## Question

My LED is a square GaN mesa on sapphire, 300 µm on a side. An Ag mirror covers the p-side, and the n-contact is a stripe along one edge. Because the substrate insulates, all the current has to leave sideways through the n-layer. How does the injected current density fall off with distance from the n-contact edge, and what series resistance results? I would like to see where the spreading length comes from, and what "high enough current" means when the diode's exponential law is dropped.

## Answer

In the limit where the ohmic vertical drop is much larger than $n_{\rm id}kT/q$ everywhere in the mesa,

$$
J(x)=J(0)\,\frac{\cosh[(L-x)/L_s]}{\cosh(L/L_s)},\qquad
L_s=\sqrt{\frac{(\rho_c+\rho_pt_p)\,t_n}{\rho_n}},\qquad
R=\frac{\rho_nL_s}{t_nW}\coth\frac{L}{L_s}.
$$

The derivation below keeps the exponential diode law, solves the resulting equation, and then takes the limit.

### Premises and conventions

1. The mesa occupies $0\le x\le L$ and has width $W$. The n-contact edge is at $x=0$, and nothing varies along the width.
2. The p-metal is an equipotential covering the whole mesa. The substrate carries no current.
3. The n-layer has thickness $t_n$ and resistivity $\rho_n$. Its potential $\phi(x)$ is uniform over its thickness, and $\phi(0)=0$.
4. Current crosses the p-layer vertically. The p-layer has thickness $t_p$ and resistivity $\rho_p$, and the p-contact has a constant specific resistance $\rho_c$ (resistance times area). Together they give the vertical specific resistance
$$r_v=\rho_c+\rho_pt_p .$$
5. The junction obeys $J=J_s\exp(V_j/V_t)$ with $V_t=n_{\rm id}kT/q$. Here $J>0$ is the downward current density, $V_j$ is the junction voltage, and $J_s$, $n_{\rm id}$ and $T$ are the same at every $x$.
6. The applied voltage $V_a$ is the potential of the p-metal relative to the n-layer at $x=0$. The resistance of the n-contact itself is therefore not part of $R$.

### Step 1: two balances

Let $i(x)$ be the current in the n-layer, counted positive when it flows towards the n-contact, that is, towards smaller $x$. Ohm's law gives

$$
i=\frac{t_nW}{\rho_n}\frac{d\phi}{dx}. \tag{1}
$$

The strip between $x$ and $x+dx$ receives the current $JW\,dx$ from above. Charge conservation then requires $i(x)=i(x+dx)+JW\,dx$, or

$$
\frac{di}{dx}=-WJ. \tag{2}
$$

No current enters through the far edge, so $i(L)=0$. The full device current is $I=i(0)$.

The vertical path at position $x$ contains the junction and the resistance $r_v$ in series:

$$
V_a-\phi(x)=V_t\ln\frac{J}{J_s}+r_vJ. \tag{3}
$$

Since $V_a$ does not depend on $x$, differentiating (3) gives

$$
\frac{d\phi}{dx}=-\left(r_v+\frac{V_t}{J}\right)\frac{dJ}{dx}. \tag{4}
$$

The bracket is the differential vertical resistance for unit area: an ohmic part plus the junction's part $V_t/J$. Inserting (4) into (1), and the result into (2), yields

$$
\frac{d}{dx}\left[\left(r_v+\frac{V_t}{J}\right)\frac{dJ}{dx}\right]=\frac{\rho_n}{t_n}J,
\qquad \left.\frac{dJ}{dx}\right|_{L}=0. \tag{5}
$$

The boundary condition follows from $i(L)=0$, because the bracket in (4) is positive.

### Step 2: scaled variables

Measure the ohmic vertical drop in units of $V_t$, and the distance from the far edge in units of a length $L_s$:

$$
u=\frac{r_vJ}{V_t},\qquad y=\frac{L-x}{L_s},\qquad L_s^2=\frac{r_vt_n}{\rho_n}.
$$

Then $(r_v+V_t/J)\,dJ=V_t(1+1/u)\,du$. The right side of (5) becomes $V_tu/L_s^2$, and two derivatives in $x$ supply the same factor $1/L_s^2$ on the left. Hence

$$
\frac{d}{dy}\left[\left(1+\frac1u\right)\frac{du}{dy}\right]=u,
\qquad \left.\frac{du}{dy}\right|_{0}=0. \tag{6}
$$

The choice of $L_s$ has removed every material parameter from the equation.

### Step 3: solving the nonlinear equation

Introduce a stretched coordinate $\theta$ by

$$
\frac{d\theta}{dy}=\frac{u}{1+u},\qquad \theta=0\ \text{at}\ y=0. \tag{7}
$$

Because $u>0$, $\theta$ increases with $y$ and can replace it. The chain rule gives

$$
\left(1+\frac1u\right)\frac{du}{dy}
=\frac{1+u}{u}\,\frac{u}{1+u}\,\frac{du}{d\theta}
=\frac{du}{d\theta}.
$$

The outer derivative in (6) contributes one more factor $u/(1+u)$, so that

$$
\frac{u}{1+u}\frac{d^2u}{d\theta^2}=u
\quad\Longrightarrow\quad
\frac{d^2u}{d\theta^2}=1+u .
$$

This equation is linear. With $u_L$ denoting the value of $u$ at the far edge and zero slope there, its solution is

$$
u=(1+u_L)\cosh\theta-1. \tag{8}
$$

The position belonging to $\theta$ follows by integrating (7):

$$
y=\theta+\int_0^\theta\frac{d\theta'}{(1+u_L)\cosh\theta'-1}. \tag{9}
$$

The substitution $\tau=\tanh(\theta'/2)$ turns the integrand into $2\,d\tau/[u_L+(u_L+2)\tau^2]$, which gives

$$
y=\theta+\frac{2}{\sqrt{u_L(u_L+2)}}
\arctan\!\left[\sqrt{\frac{u_L+2}{u_L}}\tanh\frac\theta2\right]. \tag{10}
$$

Equations (8) and (10) are the current profile in parametric form, under the stated premises and with the diode law retained.

### Step 4: the high-drop limit

The denominator in (9) is $u(\theta')$, which is at least $u_L$. The integral therefore lies between zero and $\theta/u_L$, so

$$
\frac{u_L}{1+u_L}\,y\le\theta\le y. \tag{11}
$$

Equation (8) also gives

$$
\frac{J(x)}{J(L)}=\frac{u}{u_L}=\cosh\theta+\frac{\cosh\theta-1}{u_L}. \tag{12}
$$

Now let $u_L\to\infty$ at fixed $L/L_s$. By (11), $\theta\to y$. By (12), the ratio tends to $\cosh y$. Dividing by its value at $x=0$ gives

$$
\boxed{J(x)=J(0)\,\frac{\cosh[(L-x)/L_s]}{\cosh(L/L_s)}}
$$

The condition is $r_vJ(L)\gg V_t$. It refers to the far edge because $J$ is smallest there, by (8).

### Step 5: the resistance

From (1) and (4), the current in the n-layer is

$$
i=\frac{t_nWV_t}{\rho_nL_s}\left(1+\frac1u\right)\frac{du}{dy}
=\frac{t_nWV_t}{\rho_nL_s}(1+u_L)\sinh\theta. \tag{13}
$$

Let $\Theta$ be the value of $\theta$ at the n-contact edge, where $y=L/L_s$. Equation (3) at $x=0$ reads $V_a=V_j(0)+r_vJ(0)$. Define the series resistance through the ohmic part of this voltage, $V_a=V_j(0)+RI$. Then

$$
R=\frac{r_vJ(0)}{I}
=\frac{\rho_nL_s}{t_nW}\,
\frac{(1+u_L)\cosh\Theta-1}{(1+u_L)\sinh\Theta}. \tag{14}
$$

In the limit of Step 4, $\Theta\to L/L_s$ and the fraction tends to a hyperbolic cotangent:

$$
\boxed{R=\frac{\rho_nL_s}{t_nW}\coth\frac{L}{L_s}}
$$

Since $r_v=\rho_nL_s^2/t_n$, the edge current density in this limit is

$$
J(0)=\frac{RI}{r_v}=\frac{I}{WL_s}\coth\frac{L}{L_s}. \tag{15}
$$

### Step 6: the condition in terms of the device current

The condition on $u_L$ can be expressed through $I$. Put $g=I\rho_nL_s/(t_nWV_t)$. Equation (13) at $x=0$ says $(1+u_L)\sinh\Theta=g$, and (11) says $\Theta\le L/L_s$. Therefore

$$
1+u_L\ge\frac{g}{\sinh(L/L_s)}. \tag{16}
$$

At fixed geometry the right side grows in proportion to $I$, so raising the current drives the model into the limit. A sufficient condition is

$$
\frac{r_vI}{WL_s\sinh(L/L_s)}\gg\frac{n_{\rm id}kT}{q},
$$

whose left side is the far-edge vertical drop computed from the limiting profile.

### Step 7: an energy check

The difference between the junction voltages at $x=0$ and at $x$ is $V_t\ln[J(0)/J(x)]$. Divided by $r_vJ(0)$, it tends to zero in the limit, because the logarithm stays bounded while $u(0)\to\infty$. The ohmic heat must then equal $I^2R$.

Write $\lambda=L/L_s$. The limiting profiles are $J=I\cosh y/(WL_s\sinh\lambda)$ and $i=I\sinh y/\sinh\lambda$. The heat in the vertical path and in the n-layer is

$$
P_v=\int_0^L r_vJ^2W\,dx=\frac{\rho_nL_s}{t_nW}\frac{I^2}{\sinh^2\lambda}\int_0^\lambda\cosh^2y\,dy,
$$

$$
P_n=\int_0^L\frac{\rho_n i^2}{t_nW}\,dx=\frac{\rho_nL_s}{t_nW}\frac{I^2}{\sinh^2\lambda}\int_0^\lambda\sinh^2y\,dy .
$$

The two integrands add up to $\cosh2y$, whose integral is $\sinh\lambda\cosh\lambda$. The sum is therefore $I^2(\rho_nL_s/t_nW)\coth\lambda=I^2R$, as required. The n-layer's share is

$$
\frac{P_n}{P_v+P_n}=\frac12-\frac{\lambda}{\sinh2\lambda}, \tag{17}
$$

which is below one half for every mesa length.

### Step 8: short and long mesas

For small $\lambda$, $\lambda\coth\lambda=1+\lambda^2/3+\dots$, so the resistance becomes

$$
R=\frac{r_v}{LW}+\frac{\rho_nL}{3t_nW}+\dots
$$

The first term is the vertical resistance of a uniformly injected mesa. The second is one third of the n-layer's end-to-end resistance.

For $\lambda\to\infty$, $\coth\lambda\to1$ and

$$
R\to R_\infty=\frac{\rho_nL_s}{t_nW}=\frac1W\sqrt{\frac{r_v\rho_n}{t_n}} .
$$

This value does not depend on $L$. Because $\coth\lambda$ falls monotonically towards 1, it is also the greatest lower bound of the boxed formula for $R$ at fixed $W$ and $L_s$.

### Numerical illustration

Take the square mesa with $L=W=$ 300 µm at 300 K, driven at $I=$ 0.18 A. The layer and contact parameters are assumed, so the results belong to this model device:

- p-contact: $\rho_c=$ 0.005 Ω cm² (assumed)
- p-layer: $\rho_p=$ 1 Ω cm and $t_p=$ 200 nm (assumed)
- n-layer: $\rho_n=$ 0.006 Ω cm and $t_n=$ 3 µm (assumed)
- ideality factor: $n_{\rm id}=$ 1.5 (assumed)

**Spreading length.** The vertical specific resistance is $r_v=$ 0.00502 Ω cm², and the n-layer's sheet resistance is $\rho_n/t_n=$ 20.0 Ω. Hence $L_s=$ 158 µm and $\lambda=L/L_s=$ 1.89.

**Condition.** Here $V_t=$ 0.0388 V. The limiting profile gives a far-edge vertical drop of 0.586 V, which is 15.1 times $V_t$.

**Comparison with the diode law retained.** For given $I$, put $1+u_L=g/\sinh\Theta$ into (10) and set $y=\lambda$. The right side of (10) then increases with $\Theta$, since a larger $\Theta$ means a smaller $u_L$ and so a larger integrand in (9). There is thus a single root, $\Theta=$ 1.81. Equations (8) and (14) supply the last column.

| Quantity | Limiting formulas | Diode law retained |
|---|---|---|
| $J(0)$ in A/cm² | 396 | 392 |
| $J(L)$ in A/cm² | 117 | 119 |
| $J(0)/J(L)$ | 3.40 | 3.29 |
| $R$ in Ω | 11.1 | 10.9 |

The limiting formulas overestimate the edge-to-edge ratio by 3.3 percent and the resistance by 1.2 percent. Both deviations have the sign expected from (4): the junction's term $V_t/J$ adds vertical resistance and makes the injection more even.

With the diode law retained, the current profile at 0.18 A lies close to the high-drop limit, whereas at 0.018 A it is clearly flatter. Plotted is $J(x)/J(0)$ across the mesa, with $L=W=$ 300 µm, $T=$ 300 K and the layer and contact parameters above held fixed.

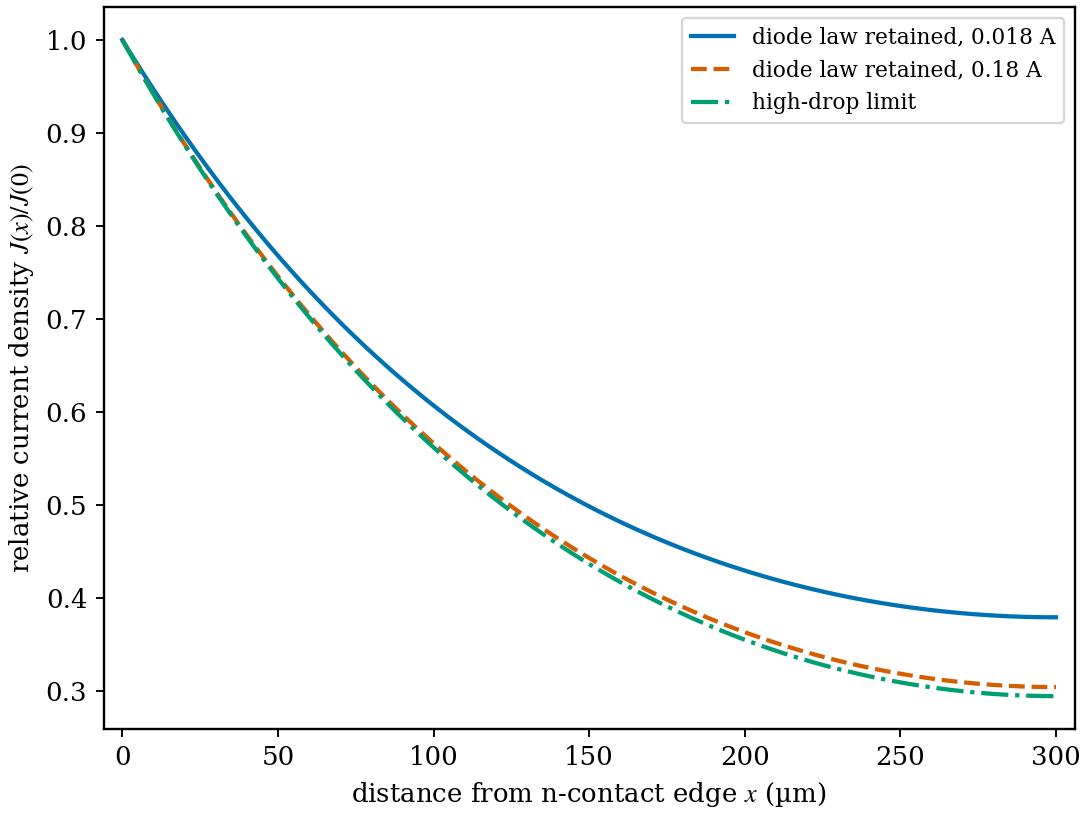

**Consequences for this device.** In the limiting formulas, the edge current density is 1.98 times the mesa average $I/(LW)$. By (17), the n-layer takes 41.4 percent of the ohmic heat. 

The model mesa therefore has a spreading length of 158 µm, an edge-to-edge current ratio of 3.40 and a series resistance of 11.1 Ω in the high-drop limit.